# Gate bias of maximum impact ionisation in a velocity-saturated transistor

## Question

An n-channel transistor with a lightly doped drain is held in saturation at a fixed drain voltage $V_D$. Source and substrate are grounded, and all voltages are referred to the source. The gate overdrive is $u=V_G-V_T$, with a threshold voltage $V_T$ that does not depend on bias. The model consists of three statements.

1. The saturation voltage is proportional to the overdrive: $V_{Dsat}=a\,u$, with constant $0<a<1$.
2. At the point where the carriers reach the saturation velocity $v_{sat}$, the channel charge per area is $C_{ox}(u-V_{Dsat})$. For a channel of width $W$ the drain current is therefore
$$I_D=W C_{ox}v_{sat}(1-a)\,u .$$
3. The substrate current, taken as a positive magnitude, collects the holes made by impact ionisation:
$$I_{sub}=C\,I_D\,y\,e^{-b/y},\qquad y=V_D-a\,u,\qquad b=B\,\ell .$$
Here $B$ is the ionisation field constant, $\ell$ is the field length, and $y/\ell$ is the peak field at the drain. The factor $C$ and the voltage $b>0$ do not depend on the gate bias.

The lightly doped drain enters the model through an enlarged $\ell$ alone. "Maximum impact ionisation" means the largest $I_{sub}$ as $V_G$ is swept at fixed $V_D$.

(a) Find the gate bias of the maximum by differentiation.

(b) Find it again by a method that takes no derivative.

(c) State what each route assumes.

(d) Determine how an enlarged field length moves the maximum, and evaluate a model device.

## Answer to be reached

$$y^*=\frac{V_D-b+\sqrt{(V_D-b)^2+8bV_D}}{4},\qquad V_G^*=V_T+\frac{V_D-y^*}{a}.$$

## (a) First route: differentiation (6 marks)

**Function to be maximised.** The factors of $I_{sub}$ that do not depend on $u$ leave the position of the maximum unchanged. What remains is
$$F(u)=u\,y\,e^{-b/y},\qquad y=V_D-au,\qquad 0<u<V_D/a .$$
The upper limit on $u$ is the saturation condition $y>0$.

**Existence.** $F$ is continuous and positive inside the interval. It tends to zero at $u\to0$ through the factor $u$, and at $u\to V_D/a$ through the factor $y\,e^{-b/y}$. It therefore has a maximum inside the interval.

**Stationary condition.** The logarithm increases with its argument, so $\ln F$ peaks where $F$ does. With $dy/du=-a$,
$$\frac{d\ln F}{du}=\frac1u-\frac{a}{y}-\frac{ab}{y^2}.$$
The first term is the relative gain in drain current. The other two are the relative loss caused by the falling voltage $y$. Setting the sum to zero and multiplying by $u\,y^2$ gives
$$y^2=au\,(y+b).$$

**Quadratic.** Substituting $au=V_D-y$ gives
$$y^2=(V_D-y)(y+b)=V_Dy+bV_D-y^2-by,$$
$$2y^2-(V_D-b)\,y-bV_D=0 .$$
The product of the two roots is $-bV_D/2<0$, so one root is positive and the other negative. The condition $y>0$ selects the positive root:
$$y^*=\frac{V_D-b+\sqrt{(V_D-b)^2+8bV_D}}{4}.$$

**Location of the root.** Call the left side of the quadratic $P(y)$. Then $P(V_D/2)=-bV_D/2<0$ and $P(V_D)=V_D^2>0$. Hence $V_D/2<y^*<V_D$, and the overdrive $u^*=(V_D-y^*)/a$ lies between $0$ and $V_D/(2a)$.

**Nature of the point.** A second differentiation gives
$$\frac{d^2\ln F}{du^2}=-\frac1{u^2}-\frac{a^2}{y^2}-\frac{2a^2b}{y^3}<0$$
throughout the interval. The stationary point is therefore the single maximum.

## (b) Second route: an upper bound that is attained (7 marks)

The idea is to compare $F$ at an arbitrary bias with its value $F_0$ at a trial bias, and then to choose the trial bias so that $F$ cannot exceed $F_0$.

**Two inequalities.** Let $y_0$ be a trial value with $0<y_0<V_D$, and let $u_0=(V_D-y_0)/a$. For every $t>0$,
$$\ln t\le t-1,$$
with equality at $t=1$ alone. For positive $y$ and $y_0$,
$$\frac1y-\frac2{y_0}+\frac{y}{y_0^2}=\frac{(y-y_0)^2}{y\,y_0^2}\ge0,$$
which rearranges to
$$-\frac by\le-\frac b{y_0}+\frac{b\,(y-y_0)}{y_0^2}.$$

**Bound on the ratio.** The logarithm of the ratio has three parts:
$$\ln\frac{F}{F_0}=\ln\frac u{u_0}+\ln\frac y{y_0}-\frac by+\frac b{y_0}.$$
Apply the first inequality with $t=u/u_0$ and with $t=y/y_0$. Since $u/u_0=(V_D-y)/(V_D-y_0)$,
$$\frac u{u_0}-1=-\frac{y-y_0}{V_D-y_0}.$$
Adding the three bounds gives
$$\ln\frac F{F_0}\le(y-y_0)\left[\frac1{y_0}+\frac b{y_0^2}-\frac1{V_D-y_0}\right].$$

**Choice of the trial point.** If the bracket vanishes, then $F\le F_0$ for every allowed bias. Equality requires $y=y_0$, because the first inequality is strict for $t\ne1$. A trial point that makes the bracket zero is therefore the single maximum.

**Solving for it.** Let $z=V_D/y_0$ and $\beta=b/V_D$. Multiplying the bracket by $V_D$ and setting it to zero gives
$$z+\beta z^2=\frac{z}{z-1},\qquad\text{so}\qquad(1+\beta z)(z-1)=1 .$$
For $z\ge1$ the left side of the last equation increases with $z$. It is $0$ at $z=1$ and $1+2\beta>1$ at $z=2$. There is thus one root with $z>1$, and it lies between 1 and 2. Expanding,
$$\beta z^2+(1-\beta)z-2=0,\qquad z=\frac{\beta-1+\sqrt{(1-\beta)^2+8\beta}}{2\beta}.$$

**Return to the voltage.** Write $S=\sqrt{(V_D-b)^2+8bV_D}$. Then
$$y_0=\frac{V_D}{z}=\frac{2bV_D}{S-(V_D-b)} .$$
From $[S-(V_D-b)]\,[S+(V_D-b)]=8bV_D$ it follows that
$$y_0=\frac{V_D-b+S}{4},$$
which is the result of part (a).

## (c) What each route assumes (3 marks)

**Both routes** use the three model statements at fixed $V_D$: $I_D\propto u$, $V_{Dsat}=au$ with constant $a$, and $I_{sub}\propto I_D\,y\,e^{-b/y}$ with $C$ and $b$ independent of gate bias. Both also require $u>0$, $y>0$ and $b>0$.

**The first route** assumes in addition that $F$ can be differentiated twice. It takes the existence of a maximum from continuity and the values at the ends of the interval, and its uniqueness from the sign of the second derivative.

**The second route** assumes the inequality $\ln t\le t-1$ and its condition for equality. It needs neither the values of $F$ at the ends of the interval nor a second-derivative test, because the bound covers all allowed biases at once. It relies on the linear relation between $u$ and $y$ when the three bounds are combined into one multiple of $y-y_0$.

## (d) Enlarged field length (4 marks)

**Direction of the shift.** Differentiate $2y^2-(V_D-b)y-bV_D=0$ with respect to $b$ at fixed $V_D$. Since $4y^*-V_D+b=S$,
$$\frac{dy^*}{db}=\frac{V_D-y^*}{S}>0,\qquad\frac{du^*}{db}=-\frac{u^*}{S}<0 .$$
With $B$, $a$ and $V_T$ fixed, a longer field region raises $b=B\ell$ and moves the maximum to lower gate bias.

**Limits.** For $b\to0$ the formula gives $y^*\to V_D/2$, so $u^*\to V_D/(2a)$. For $b\to\infty$ the relation $z-1=1/(1+\beta z)$ gives $z\to1$, so $y^*\to V_D$ and $u^*\to0$.

**Peak field.** At the maximum the peak field is $y^*/\ell$. Its trend follows from
$$\frac{d\ln y^*}{d\ln\ell}=\frac{b\,(V_D-y^*)}{y^*\,(4y^*-V_D+b)}<1 .$$
The inequality holds because $y^*>V_D/2$ makes $V_D-y^*<y^*$ and $4y^*-V_D>0$. Thus $y^*$ grows less than in proportion to $\ell$, and the field at the maximum falls as $\ell$ is enlarged.

**Model device.** Take $V_D=$ 5 V and the assumed parameters $V_T=$ 0.7 V, $a=$ 0.5 and $B=$ 2 × 10⁶ V/cm. The assumed field length is 100 nm in the reference device and 200 nm in the device with the lightly doped drain. The results below belong to this model.

| Quantity | Reference | Lightly doped drain |
|---|---|---|
| $b$ (V) | 20 | 40 |
| $y^*$ (V) | 4.25 | 4.54 |
| $u^*$ (V) | 1.49 | 0.925 |
| $V_G^*$ (V) | 2.19 | 1.62 |
| $y^*/\ell$ (V/cm) | 4.25 × 10⁵ | 2.27 × 10⁵ |

The enlarged field length lowers the gate bias of the maximum by 0.568 V.

**Check by substitution.** For the lightly doped drain, $y^{*2}=$ 20.591 V² and $(V_D-y^*)(y^*+b)=$ 20.591 V², as the stationary condition requires.

**Consequence for a stress test.** Suppose the device with the lightly doped drain is stressed at the gate bias found for the reference device. The drain voltage is the same, so $y$ takes the reference value while $b$ takes the enlarged one. The substrate current is then 84.0 % of its maximum. In this model, the reference gate bias therefore does not give maximum impact ionisation in the device with the lightly doped drain.

The substrate current of the device with the lightly doped drain peaks at a lower gate bias, and at the reference device's $V_G^*$ it has already fallen below its maximum. Each curve shows $I_{sub}$ relative to its own maximum against $V_G$, for $b=$ 20 V in the reference device and 40 V in the device with the lightly doped drain. The drain voltage $V_D=$ 5 V, the threshold voltage $V_T=$ 0.7 V and $a=$ 0.5 are held fixed.

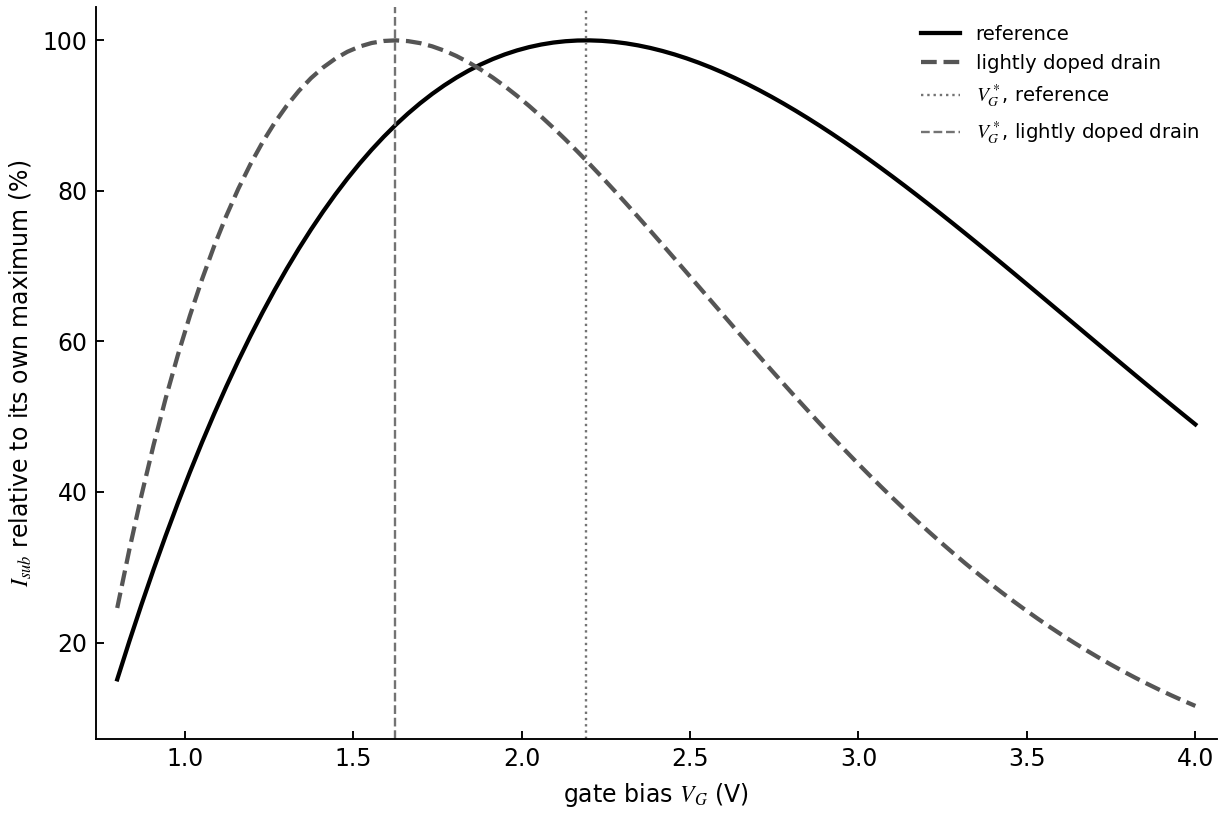

